The surface-energy condition for barrierless {105} faceting of Ge huts on Si(001)

A flat, compressed Ge film on Si(001) can rearrange part of its material into a hut, a low island with a rectangular base and four {105} facets. The rearrangement changes both the surface energy and the elastic energy. We derive the condition under which a hut of any size and elongation has a lower energy than the flat film, and prove that a barrier appears when the condition fails. At each line marked "Predict", work out your answer before reading on.

1. Premises and conventions

P1, geometry. The axes x, y and z lie along [100], [010] and [001]. The solids are continua. A flat Ge wetting layer covers the Si, and the hut stands on this layer. Its base has width w along x and length L ≥ w along y. Its facets are (1 0 5), (−1 0 5), (0 1 5) and (0 −1 5). Lengths, areas and volumes are measured in the undeformed cubic lattice, and energies per area or per volume refer to these measures.

P2, material. The amount of Ge is fixed. The hut takes its material from the wetting layer, which stays continuous. There is no mixing with Si and there are no dislocations. The system is periodic in x and y, with a cell of area S that contains the base, and the bottom of the substrate is held fixed. The temperature is constant, and "energy" means free energy at that temperature.

P3, surfaces. The wetting layer has surface energy γ₀₀₁ per unit area, and the facets have γ₁₀₅ per unit of their own, inclined area. Both are positive constants that belong to the compressed film in its given ambient. They do not change with the thickness of Ge below the surface or with the additional strain caused by the hut. Edges and corners carry no energy, and the energy of the Ge/Si interface is unchanged.

P4, elasticity. Both solids are linearly elastic, with positive definite stiffness, and Ge is cubic. Under the flat film the Si is unstressed, and the Ge has the in-plane strain −f, where the misfit f is positive.

P5, barrier. ΔE is the energy with the hut minus the energy of the flat film containing the same amount of Ge. A growth path is a continuous sequence of huts that starts at w = L = 0, where ΔE = 0. Formation is called barrierless if some path reaches ΔE < 0 without passing through ΔE > 0. The barrier of a path is the greatest ΔE on it.

2. The shape of the hut

Predict: what slope do the indices (1 0 5) imply?

In a cubic lattice this plane has its normal along the vector (1, 0, 5), so its equation is x + 5z = constant. Advancing five units in x lowers z by one unit. The other three facets follow by symmetry. If θ is the angle between a facet and (001), the slope t and the area factor are

t = tan θ = 1/5,   sec θ = √(1 + t²) = √26/5.   (1)

Thus θ = 11.3° and sec θ = 1.0198. With the origin at the centre of the base, the height of the roof is t times the smaller of w/2 − |x| and L/2 − |y|. The two long facets meet in a ridge of height H = tw/2 and length L − w. For L = w the ridge shrinks to a point, and the hut is a square pyramid.

Predict: does the ratio of facet area to base area depend on the elongation?

Each facet rises through the height H over the horizontal distance w/2. Its slant height is therefore

s = √((w/2)² + H²) = (w/2) sec θ.

The two long facets are trapezoids with parallel sides L and L − w, each of area (2L − w)s/2. The two end facets are triangles with base w, each of area ws/2. Their sum is

facet area = (2L − w)s + ws = 2Ls = wL sec θ.   (2)

The ratio is sec θ for every w and L. The reason is that each element of the roof has the same inclination, so each is larger than its projection on the base by the same factor.

We also need the volume. A horizontal section at height z is a rectangle whose sides have each been shortened by 2z/t. Hence

V = ∫ (w − 2z/t)(L − 2z/t) dz, from z = 0 to H.

Substitute p = w − 2z/t. Then dz = −(t/2) dp, the second factor becomes p + L − w, and p runs from w to 0. Reversing the limits gives

V = (t/2)[w³/3 + (L − w)w²/2] = t w²(3L − w)/12.   (3)

For L = w this is tw³/6 = w²H/3, one third of base times height, as a pyramid requires.

3. The change in surface energy

Predict: is γ₁₀₅ < γ₀₀₁ enough to make the hut lower the surface energy?

The flat film has surface energy γ₀₀₁S. With the hut present, the exposed (001) area is S − wL, and the facets add the area (2). The wetting layer has become thinner by V/S, but by P3 this leaves γ₀₀₁ unchanged. Edges and interface contribute nothing to the difference, which is

ΔEₛ = γ₀₀₁(S − wL) + γ₁₀₅ wL sec θ − γ₀₀₁S = Γ wL,   (4)

where

Γ = γ₁₀₅ sec θ − γ₀₀₁   (5)

is the excess surface energy per unit base area. Since wL is positive, ΔEₛ has the sign of Γ. The hut lowers the surface energy if and only if Γ < 0, that is,

γ₁₀₅ < γ₀₀₁ cos θ = (5/√26) γ₀₀₁ ≈ 0.981 γ₀₀₁.   (6)

The answer to the question is therefore no. The facets must be cheaper per unit area by more than 1.94 % to pay for their larger area. Neither w nor L appears in (6), so the same condition holds for a square pyramid and for a long hut. No strain relief has been used to obtain it.

4. The change in elastic energy

To decide whether there is a barrier we need the total energy, and hence limits on the elastic contribution. Begin with the flat film. Its elastic strain ε₀ has the components −f along x and along y, an unknown component e₃ along z, and no shear. The free surface requires the stress along z to vanish. With the cubic stiffness constants C₁₁ and C₁₂, Hooke's law gives

C₁₁e₃ − 2C₁₂f = 0,   so   e₃ = 2C₁₂f/C₁₁.

The stress along x, and likewise along y, is −(C₁₁ + C₁₂)f + C₁₂e₃ = −Mf, which defines the biaxial modulus M. Call this stress tensor σ₀. The energy density u is half the sum of stress times strain over the two in-plane directions:

u = Mf²,   M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.   (7)

Predict: can the hut raise the elastic energy? Can it release more than uV, the energy stored in its own volume?

Take as a trial state the body with the hut, with all the Ge still at the strain ε₀ and the Si unstressed. The volume of Ge is the same as in the flat film, so this state has the elastic energy of the flat film. Now add a continuous displacement field d that respects the boundary conditions of P2, and call its strain e. Write C for the local stiffness tensor and a:b for the sum of the products of corresponding components of two tensors. The energy density changes by σ₀:e + ½ e:C:e in the Ge and by ½ e:C:e in the Si.

The linear term is σ₀:e = −Mf(∂d₁/∂x + ∂d₂/∂y), where d₁ and d₂ are the x and y components of d. In the wetting layer each horizontal plane spans the whole cell. The integral of a derivative of a periodic function over its period is zero, so the wetting layer contributes nothing to the linear term. What remains is

W[d] = ∫(hut) σ₀:e d³x + ½ ∫(whole body) e:C:e d³x.   (8)

By the theorem of minimum potential energy, which applies under P4, the elastic energy change ΔEₑ at equilibrium is the minimum of W over the allowed fields d.

For an upper limit, choose d = q(x, y, 0) inside the hut, where q is a small number, and let d fall continuously to zero in the material around it. This field expands the hut sideways. It gives

W = −2MfVq + Kq²,

where K is a positive constant coming from the second integral. For 0 < q < 2MfV/K this is negative. The minimum lies at least as low, so ΔEₑ < 0.

For a lower limit, drop the part of the second integral that lies outside the hut, which cannot be negative. Inside the hut, complete the square, using σ₀ = C:ε₀ and u = ½ ε₀:C:ε₀:

σ₀:e + ½ e:C:e = ½ (ε₀ + e):C:(ε₀ + e) − u ≥ −u.

Integration over the hut gives W ≥ −uV for every allowed field. Both answers are therefore no, and the two limits can be written together as

ΔEₑ = −ηuV,   0 < η ≤ 1.   (9)

This defines the relief fraction η, which may depend on the size and shape of the hut.

5. The condition for no barrier

Adding (4) and (9), with the volume (3), gives

ΔE = Γ wL − ηu t w²(3L − w)/12.   (10)

Predict: what follows if Γ is negative or zero?

The first term is then negative or zero, and the second is negative. Every hut has ΔE < 0, however small it is, so formation is barrierless along every growth path. For Γ < 0 the conclusion survives even if the elastic term is deleted. For Γ = 0 the elastic term supplies the whole gain.

Predict: now let Γ be positive. Can a very narrow, very long hut avoid the barrier by collecting a large volume?

Give the hut the greatest relief that (9) allows, η = 1, and collect the terms that contain L:

ΔE ≥ wL(Γ − u t w/4) + u t w³/12.   (11)

The bracket vanishes at the width

w₀ = 4Γ/(ut).   (12)

For 0 < w ≤ w₀ the first term of (11) is positive or zero and the second is positive. Every such hut has ΔE > 0, whatever its length, so making it longer does not help. A hut with ΔE < 0 must be wider than w₀, and a continuous path that leads to it must pass through w = w₀. There L drops out of (11), leaving

ΔE ≥ u t w₀³/12 = 16Γ³/(3u²t²) ≡ E₀.   (13)

For Γ > 0, every path to a hut of negative ΔE thus has a barrier of at least E₀, which is positive.

The two cases together give the result. Under P1 to P5, formation of a {105} hut is barrierless if and only if

γ₁₀₅ ≤ (5/√26) γ₀₀₁.   (14)

With the strict inequality, which is (6), the surface energy falls without any help from strain relief. At given γ₀₀₁ and γ₁₀₅, the misfit and the stiffness enter the bound (13) but not the threshold (14).

6. Growth at fixed shape

To follow the energy along a definite path we add one premise.

P6. The substrate is given the same stiffness as the film, and the cell and substrate thickness are taken to infinity, so that the hut stands on a uniform elastic half-space.

Predict: how does η change if the hut is magnified at a fixed aspect ratio r = L/w?

Under P6 the thickness of the wetting layer does not appear in (8), and the hut provides the sole length. Magnify the hut, the coordinates and the displacements by a factor λ. The strains at corresponding points are unchanged, while each volume element is multiplied by λ³. The minimum of W and the volume V are then both multiplied by λ³, so η is unchanged and is a function of r alone. Putting L = rw in (10) gives

ΔE = Γ r w² − ηu t(3r − 1)w³/12,   (15)

dΔE/dw = 2Γ r w − ηu t(3r − 1)w²/4.   (16)

For Γ ≤ 0 the derivative is negative at every w > 0, so the energy falls steadily as the hut grows. For Γ > 0 it is positive at small w and changes sign at the critical width

w* = 8Γ r/[ηu t(3r − 1)].   (17)

At this width the cubic term of (15) has two thirds of the magnitude of the quadratic term. The barrier of the path is therefore

ΔE* = Γ r w*²/3 = 64Γ³r³/[3η²u²t²(3r − 1)²].   (18)

Predict: is (18) consistent with the bound (13)?

Their ratio is ΔE*/E₀ = 4r³/[η²(3r − 1)²]. Since 4r³ − (3r − 1)² = (r − 1)²(4r − 1) is not negative for r ≥ 1, and since η ≤ 1, the ratio is at least 1, as required. As Γ approaches zero from above, the critical width vanishes in proportion to Γ and the barrier in proportion to Γ³. The barrier thus disappears continuously at the threshold (14).

7. Elongation at fixed volume

Predict: the threshold is independent of r. Is the surface energy of a given volume of Ge also independent of r?

Equation (3) gives w³ = 12V/[t(3r − 1)], so the base area is

A = rw² = r {12V/[t(3r − 1)]}^(2/3).

Take the logarithm and differentiate at fixed V:

d(ln A)/dr = 1/r − 2/(3r − 1) = (r − 1)/[r(3r − 1)].   (19)

This is positive for r > 1, so elongation spreads the same volume over a larger base. Because ΔEₛ = ΓA, the surface term favours the square pyramid when Γ > 0 and favours elongation when Γ < 0. The condition (6) therefore also marks the reversal of the surface term's preference for shape. The total energy contains, in addition, the shape dependence of −η(r)uV.

8. Numerical illustration: an elongated Ge hut

Take a hut of width 20 nm and length 60 nm, so that r = 3. Its height is 2.0 nm, its base area 1200 nm², its facet area 1224 nm² and its volume 1067 nm³.

For Ge we use the compiled values C₁₁ = 129 GPa and C₁₂ = 48 GPa (listed by Råsander, 2015), which give M = 141 GPa. The other parameters are assumed: a misfit f = 0.04, a relief fraction η = 0.25 for this shape under P6, a surface energy γ₀₀₁ = 6.00 eV/nm², and three trial values of γ₁₀₅, namely 5.80, 5.95 and 6.10 eV/nm², called cases A, B and C. The energies that follow are those of this model.

Equation (7) gives u = 1.41 eV/nm³, and (9) gives an elastic gain of 376 eV for the hut. By (14), the threshold value of γ₁₀₅ is 5.883 eV/nm².

Predict: which of the three cases is barrierless?

Case A has Γ = −0.0851 eV/nm². The surface term (4) is −102 eV and the total (10) is −478 eV. The energy falls from the start of growth, and there is no barrier.

Case B has Γ = 0.0678 eV/nm², which is positive although γ₁₀₅ is smaller than γ₀₀₁. The surface term is 81.4 eV and the total is −295 eV. Growth at this aspect ratio passes a barrier of 0.564 eV at a width of 2.88 nm. The bound (13), which holds for every path, is 0.0209 eV.

Case C has Γ = 0.221 eV/nm². The surface term is 265 eV and the total is −111 eV. The barrier at this aspect ratio is 19.5 eV, at a width of 9.39 nm, and the bound (13) is 0.721 eV.

In all three cases the finished hut lies below the flat film in energy. In cases B and C it is reached over a barrier. In case A, where γ₁₀₅/γ₀₀₁ = 0.967 is below the threshold 0.981, it is reached without one.

The energy change per unit base area, ΔE/(wL) from (15), is plotted against the width for the three cases and for the threshold Γ = 0, at fixed r = 3 and η = 0.25. Strain relief gives all the lines the same downward slope, but each starts at its own Γ, so the surface term alone decides whether the smallest huts lie above the flat film. Case A lies below it from the start, whereas cases B and C cross ΔE = 0 only at w = 3w*/2, that is, at 4.33 nm and 14.1 nm.

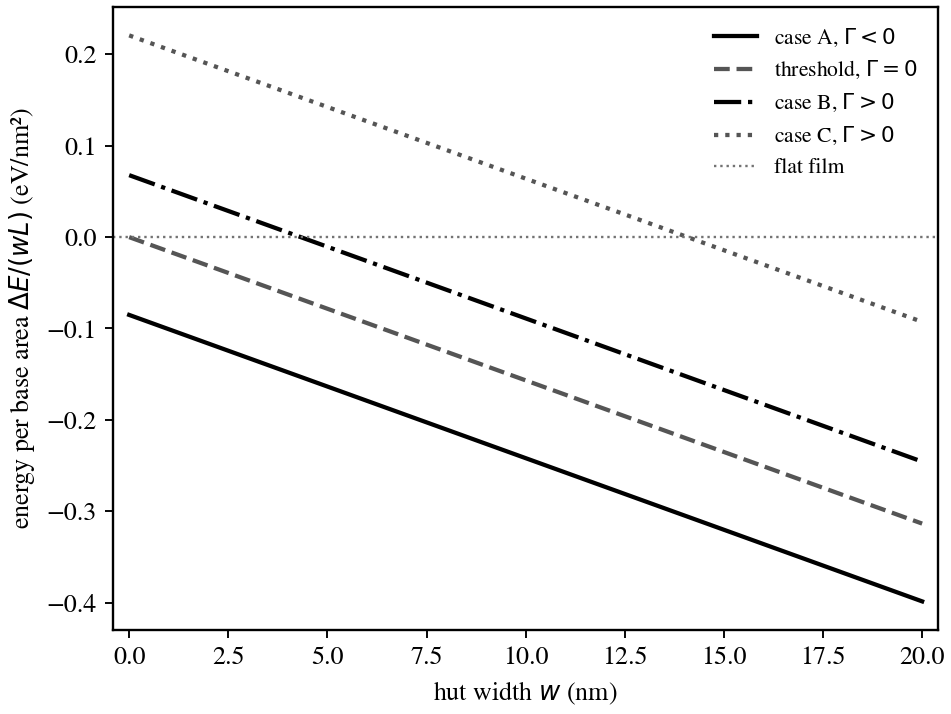

